Dear colleague,

In a dilute symmetric electrolyte the total ion density carries a correlation of its own, although the linear Debye--Hückel pair functions cancel from it. Below I derive its structure factor $S_{NN}(k)$, the second-moment length $\xi$ and the real-space correlation $h_{NN}(r)$, and then put in numbers for a model of aqueous NaCl.

\paragraph{Premises and conventions.}
Two species, labelled $s=\pm1$, carry charges $sze$ in a continuum solvent of relative permittivity $\epsilon$ at temperature $T$. Two ions at distance $r$ have the Coulomb energy
\begin{equation}
\beta u_{ij}(r)=s_is_j\,\frac{b}{r},\qquad b=z^2l_B,\qquad l_B=\frac{e^2}{4\pi\epsilon_0\epsilon k_BT},
\end{equation}
with $\beta=1/k_BT$. A short-range repulsion, the same for all pairs, keeps the Boltzmann weights finite. I leave its contribution out of the free energy until the section on ion cores. The total number density of ions is $\rho$, half of it from each species, and
\begin{equation}
\kappa_D^2=4\pi b\rho .
\end{equation}
I write $\kappa$ for $\kappa_D$. Fourier transforms are $\hat f(k)=\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}f(r)$. The one approximation in the Coulomb part is that the correlations around an ion obey the linearised Poisson--Boltzmann equation, also when the density varies in space. The small parameter is $\kappa b$.

\paragraph{From a free energy to the structure factor.}
Let both species have the same local log-activity $\phi(\mathbf r)$, with the kinetic factors absorbed in it. Exchanging the signs of all charges leaves the weights unchanged, so the mean densities are equal, $\rho_+(\mathbf r)=\rho_-(\mathbf r)=\rho(\mathbf r)/2$. The grand partition function $\Xi[\phi]$ generates the density and its fluctuations:
\begin{equation}
\frac{\delta\ln\Xi}{\delta\phi(\mathbf r)}=\rho(\mathbf r),\qquad
\frac{\delta\rho(\mathbf r)}{\delta\phi(\mathbf r')}=H(\mathbf r,\mathbf r')=\langle\delta\hat\rho(\mathbf r)\,\delta\hat\rho(\mathbf r')\rangle ,
\end{equation}
where $\hat\rho(\mathbf r)$ is the microscopic total density. The Legendre transform
\begin{equation}
\beta F[\rho]=\int d^3r\,\phi\rho-\ln\Xi
\label{eq:legendre}
\end{equation}
has the derivative $\delta\beta F/\delta\rho=\phi$. Its second derivative is therefore $\delta\phi/\delta\rho$, the inverse of $H$.

In the uniform fluid $\hat H(k)=\rho S_{NN}(k)$, which defines a structure factor per ion. Separating the self term from the pairs gives
\begin{equation}
S_{NN}(k)=1+\rho\hat h_{NN}(k),\qquad h_{NN}=\tfrac12\,(h_{++}+h_{+-}).
\end{equation}
The ideal part of the free energy is $\int d^3r\,\rho[\ln(\rho\ell^3/2)-1]$ with an arbitrary unit of length $\ell$. Its second derivative is $\delta(\mathbf r-\mathbf r')/\rho$. With the definition $c(\mathbf r,\mathbf r')=-\delta^2\beta F_{ex}/\delta\rho(\mathbf r)\delta\rho(\mathbf r')$ for the remainder $F_{ex}$, the inverse relation becomes
\begin{equation}
\frac{1}{S_{NN}(k)}=1-\rho\,\hat c(k).
\label{eq:oz}
\end{equation}
What remains is to find $F_{ex}$ for a density that varies in space.

\paragraph{Correlations at partial charge.}
Multiply all Coulomb energies by $\lambda$, with $0\le\lambda\le1$, and adjust $\phi$ so that $\rho(\mathbf r)$ stays fixed. Place an ion of species $i$ at $\mathbf r'$, and let $s_is_jG_\lambda(\mathbf r,\mathbf r')$ be the reduced energy of an ion of species $j$ at $\mathbf r$ in the mean potential. The linearised Boltzmann factor gives
\begin{equation}
h_{ij}(\mathbf r,\mathbf r')=-s_is_j\,G_\lambda(\mathbf r,\mathbf r').
\label{eq:hij}
\end{equation}
The charge density around the ion, in units of $ze$, is $\sum_j s_j(\rho/2)(1+h_{ij})=-s_i\rho\,G_\lambda$, because $\sum_js_j=0$ and $\sum_js_j^2=2$. Poisson's equation then reads
\begin{equation}
\left[-\nabla^2+4\pi\lambda b\,\rho(\mathbf r)\right]G_\lambda(\mathbf r,\mathbf r')=4\pi\lambda b\,\delta(\mathbf r-\mathbf r').
\end{equation}
Let $v$ be the operator with kernel $b/|\mathbf r-\mathbf r'|$, and let $\rho$ also stand for multiplication by $\rho(\mathbf r)$. Since $-\nabla^2v=4\pi b$ as operators, the same equation is
\begin{equation}
(1+\lambda v\rho)\,G_\lambda=\lambda v .
\label{eq:G}
\end{equation}

\paragraph{Charging the ions.}
In \eqref{eq:legendre} the derivative with respect to $\phi$ vanishes at fixed $\rho$. The $\lambda$-derivative of $\beta F$ at fixed $\rho$ is therefore $-\partial\ln\Xi/\partial\lambda$ at fixed $\phi$, which is the mean of the full-strength Coulomb energy in the system with coupling $\lambda$:
\begin{equation}
\frac{\partial\beta F}{\partial\lambda}=\frac12\sum_{ij}\int\!\!\int d^3r\,d^3r'\,\frac{\rho(\mathbf r)}2\,\frac{\rho(\mathbf r')}2\,\frac{s_is_jb}{|\mathbf r-\mathbf r'|}\,(1+h_{ij}).
\end{equation}
The term with 1 vanishes because $\sum_{ij}s_is_j=0$. In the other term \eqref{eq:hij} gives $\sum_{ij}s_is_jh_{ij}=-4G_\lambda$. With $B=v\rho$ and \eqref{eq:G},
\begin{equation}
\frac{\partial\beta F}{\partial\lambda}=-\frac12\,\mathrm{Tr}\,[v\rho\,G_\lambda\,\rho]
=-\frac12\,\mathrm{Tr}\,\frac{\lambda B^2}{1+\lambda B}
=-\frac12\,\mathrm{Tr}\left[B-\frac{B}{1+\lambda B}\right].
\end{equation}
At $\lambda=0$ the Coulomb part is absent. Integration from 0 to 1 yields
\begin{equation}
\beta F_{ex}[\rho]=\frac12\,\mathrm{Tr}\,[\ln(1+v\rho)-v\rho].
\label{eq:F}
\end{equation}

\paragraph{The direct correlation function.}
Write $G$ for $G_1$. A change $\delta\rho$ of the density changes \eqref{eq:F} by
\begin{equation}
\delta\beta F_{ex}=\frac12\,\mathrm{Tr}\,[(1+v\rho)^{-1}v\,\delta\rho-v\,\delta\rho]=\frac12\,\mathrm{Tr}\,[(G-v)\,\delta\rho].
\end{equation}
For the second derivative, \eqref{eq:G} gives $G^{-1}=v^{-1}+\rho$, hence $\delta G=-G\,\delta\rho\,G$. The kernel $v$ does not depend on density. Since $G$ is symmetric in its two arguments,
\begin{equation}
\frac{\delta^2\beta F_{ex}}{\delta\rho(\mathbf r)\,\delta\rho(\mathbf r')}=-\frac12\,G(\mathbf r,\mathbf r')^2,\qquad c(\mathbf r,\mathbf r')=\frac12\,G(\mathbf r,\mathbf r')^2 .
\end{equation}
In the uniform fluid $G$ obeys $(-\nabla^2+\kappa^2)G=4\pi b\,\delta$. The decaying solution is $G=b\,e^{-\kappa r}/r$, so
\begin{equation}
c(r)=\frac{b^2}{2}\,\frac{e^{-2\kappa r}}{r^2}.
\label{eq:c}
\end{equation}
This shows where the number correlation comes from. In \eqref{eq:hij} the like and unlike functions are opposite and cancel from $h_{NN}$. The square of the screened potential has the same sign for both pairs and survives.

\paragraph{The structure factor.}
The angular integral of the Fourier transform gives $4\pi\sin(kr)/(kr)$, hence
\begin{equation}
\hat c(k)=\frac{2\pi b^2}{k}\,I(k),\qquad I(k)=\int_0^\infty dr\,\frac{\sin kr}{r}\,e^{-2\kappa r}.
\end{equation}
Differentiation removes the denominator:
\begin{equation}
I'(k)=\int_0^\infty dr\,\cos(kr)\,e^{-2\kappa r}=\frac{2\kappa}{4\kappa^2+k^2}.
\end{equation}
With $I(0)=0$ this integrates to $I(k)=\arctan(k/2\kappa)$. Inserting $\rho=\kappa^2/4\pi b$ in \eqref{eq:oz} gives
\begin{equation}
\frac1{S_{NN}(k)}=1-\frac{b\kappa_D^2}{2k}\arctan\frac{k}{2\kappa_D}.
\label{eq:S}
\end{equation}
For $x>0$ one has $0<\arctan x<x$, so $0<\rho\hat c(k)\le\kappa b/4$ at every $k$, with equality in the limit $k\to0$. For $\kappa b<4$ the right-hand side of \eqref{eq:S} is therefore positive, and to first order in $\kappa b$
\begin{equation}
S_{NN}(k)=1+\frac{b\kappa^2}{2k}\arctan\frac{k}{2\kappa},\qquad S_{NN}(0)=1+\frac{\kappa_D b}{4}.
\label{eq:S1}
\end{equation}
At $k=2\kappa$ the arctangent is $\pi/4$, and the excess $S_{NN}-1$ in \eqref{eq:S1} has fallen to the fraction $\pi/4$ of its value at $k=0$.

The value at $k=0$ can be checked through the uniform free energy. There $G_\lambda=\lambda b\,e^{-\sqrt\lambda\,\kappa r}/r$, and the charging integral per volume is
\begin{equation}
f_{ex}=-\frac{\rho^2}{2}\int_0^1d\lambda\int_0^\infty4\pi r^2dr\,\frac br\,\frac{\lambda b\,e^{-\sqrt\lambda\,\kappa r}}{r}=-\frac{\kappa^3}{12\pi}.
\end{equation}
Since $\kappa^3\propto\rho^{3/2}$, the compressibility relation gives
\begin{equation}
\frac1{S_{NN}(0)}=1+\rho\,\frac{d^2f_{ex}}{d\rho^2}=1-\frac{\kappa^3}{16\pi\rho}=1-\frac{\kappa b}{4},
\end{equation}
in agreement with the limit of \eqref{eq:S}.

\paragraph{The second-moment length.}
Define $\xi$ by the curvature of the structure factor at the origin,
\begin{equation}
S_{NN}(k)=S_{NN}(0)\left[1-\xi^2k^2+O(k^4)\right].
\end{equation}
Equivalently, $1/S_{NN}(k)=[1+\xi^2k^2+O(k^4)]/S_{NN}(0)$. The series $\arctan x=x-x^3/3+\dots$ with $x=k/2\kappa$ turns \eqref{eq:S} into
\begin{equation}
\frac1{S_{NN}(k)}=1-\frac{\kappa b}{4}+\frac{b}{48\kappa}\,k^2+O(k^4).
\end{equation}
Comparison gives
\begin{equation}
\xi^2=\frac{b/48\kappa}{1-\kappa b/4},\qquad \xi\to\left(\frac{b}{48\kappa_D}\right)^{1/2}=\frac14\left(\frac{b}{36\pi\rho}\right)^{1/4}\quad(\kappa b\to0).
\label{eq:xi}
\end{equation}
The length grows as $\rho^{-1/4}$ on dilution, while the screening length $1/\kappa$ grows as $\rho^{-1/2}$.

\paragraph{Decay in real space.}
Expanding $\rho\hat h_{NN}=\rho\hat c/(1-\rho\hat c)$ gives $h_{NN}=c+\rho\,c*c+\dots$, where the star is a convolution. In the variable $x=\kappa r$ one has $c=\kappa^2b^2f(x)$ with $f=e^{-2x}/2x^2$. Each further convolution brings a factor $\rho\,\kappa^{-3}\kappa^2b^2=\kappa b/4\pi$. At fixed $\kappa r>0$ and $\kappa b\to0$ the leading term is therefore
\begin{equation}
h_{NN}(r)=\frac{b^2}{2}\,\frac{e^{-2\kappa_Dr}}{r^2}.
\label{eq:h}
\end{equation}
Its second moment confirms the length. From $\sin(kr)/(kr)=1-k^2r^2/6+\dots$,
\begin{equation}
S_{NN}(0)\,\xi^2=\frac\rho6\int d^3r\,r^2h_{NN}(r)=\frac{\pi\rho b^2}{3}\int_0^\infty dr\,r^2e^{-2\kappa r}=\frac{b}{48\kappa}.
\end{equation}

So two lengths are in play. The exponential in \eqref{eq:h} has the range $1/2\kappa$, whereas $2\kappa\xi=(\kappa b/12)^{1/2}$ tends to zero on dilution. The reason is the normalisation. The curvature of $S_{NN}$ comes from $h_{NN}$ alone, but $\xi^2$ divides it by $S_{NN}(0)$, which includes the self term 1. The curvature of $\hat h_{NN}$ relative to $\hat h_{NN}(0)$ is instead $(b/48\kappa)/(\kappa b/4)=1/12\kappa^2$, a squared length set by screening.

The order of limits matters in \eqref{eq:h}. Put $k=iq$ with $q=2\kappa t$ and $0<t<1$ in \eqref{eq:S}. The right-hand side becomes $1-(\kappa b/4t)\,\mathrm{artanh}\,t$. For $\kappa b<4$ it decreases from a positive value at $t\to0$ to $-\infty$ at $t\to1$, so it has one zero, at which
\begin{equation}
t=\tanh\frac{4t}{\kappa b},\qquad 1-t=\frac{2}{e^{8t/\kappa b}+1}.
\end{equation}
This zero is a pole of $S_{NN}$. Within the functional \eqref{eq:F}, the limit $r\to\infty$ at fixed $\kappa b$ thus has the decay $e^{-2\kappa tr}/r$. As $\kappa b\to0$, $t$ tends to 1 and the difference in decay rate vanishes exponentially in $1/\kappa b$. Equation \eqref{eq:h} belongs to the limit of small $\kappa b$ at fixed $\kappa r$.

\paragraph{Why the ion cores drop out.}
Model the repulsion by a contact distance $a$, and replace $c(r)$ by $-1$ for $r<a$. This adds $w(r)=-1-c(r)$ inside the core. Let $W_0=\int d^3r\,w$ and $W_2=\int d^3r\,r^2w$. Then \eqref{eq:S} gains the term
\begin{equation}
-\rho\,\hat w(k)=-\rho W_0+\frac{\rho W_2}{6}\,k^2+O(k^4).
\end{equation}
Since $c(r)\le b^2/2r^2$, the moments are bounded at every density:
\begin{equation}
|W_0|\le\frac{4\pi a^3}{3}+2\pi b^2a,\qquad |W_2|\le\frac{4\pi a^5}{5}+\frac{2\pi b^2a^3}{3}.
\label{eq:W}
\end{equation}
Relative to the Coulomb terms $\kappa b/4$ and $b/48\kappa$, the changes have the magnitudes
\begin{equation}
\frac{\rho|W_0|}{\kappa b/4}=\frac{\kappa|W_0|}{\pi b^2},\qquad
\frac{\rho|W_2|/6}{b/48\kappa}=\frac{2\kappa^3|W_2|}{\pi b^2}.
\label{eq:shift}
\end{equation}
Both vanish as $\kappa\to0$ at fixed $a$ and $b$. The limiting $\xi$ in \eqref{eq:xi} is universal in this sense: it depends on $b$ and $\rho$, and the contact distance does not enter.

\paragraph{Numbers for aqueous NaCl.}
Treat the solution as fully dissociated ions with $z=1$ at 1 mM and 298 K, in a solvent of assumed relative permittivity 78. The results are those of this model. The strength of the Coulomb interaction is $b=l_B=$ 0.719 nm. Each formula unit gives two ions, so $\rho=2N_Ac_s$ for salt concentration $c_s$, and the screening length is $1/\kappa_D=$ 9.59 nm. The small parameter is $\kappa_Db=$ 0.0750. To first order,
\begin{equation}
S_{NN}(0)=1+\frac{\kappa_Db}{4},\qquad \xi=\left(\frac{b}{48\kappa_D}\right)^{1/2},
\end{equation}
which give $S_{NN}(0)=$ 1.0187 and $\xi=$ 0.379 nm. Keeping the denominator in \eqref{eq:xi} changes the length to 0.383 nm. The range of the exponential in \eqref{eq:h} is $1/2\kappa_D=$ 4.79 nm, longer than $\xi$. In the model's first-order $S_{NN}(k)$ the excess $S_{NN}-1$ falls to the fraction $\pi/4$ of its value at $k=0$ at $k=2\kappa_D=$ 0.209 nm$^{-1}$.

Both lengths grow on dilution, but $\xi$ grows more slowly and falls ever further below the range $1/2\kappa_D$ of the exponential. The figure shows the two against salt concentration, with $\xi$ in its limiting form $(b/48\kappa_D)^{1/2}$, for $z=1$ at fixed temperature 298 K and relative permittivity 78.

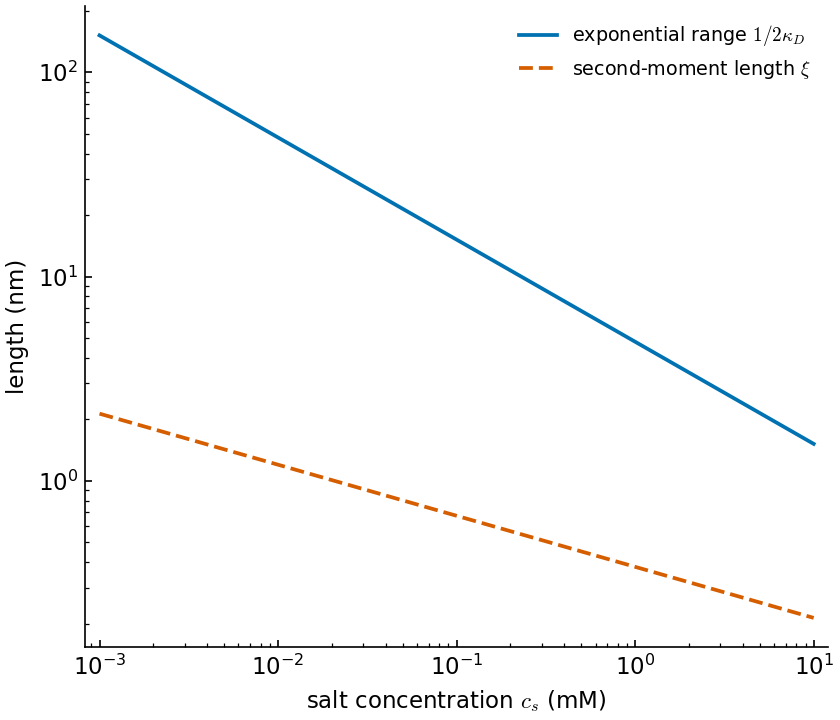

For an assumed contact distance of 0.4 nm, the bounds \eqref{eq:W} in \eqref{eq:shift} limit the core's change of the $k=0$ term to 10\% of $\kappa_Db/4$, and its change of the $k^2$ coefficient to 0.013\% of $b/48\kappa_D$. At this concentration the model therefore predicts a density correlation length of 0.379 nm, carried by a correlation that extends over the longer range $1/2\kappa_D$.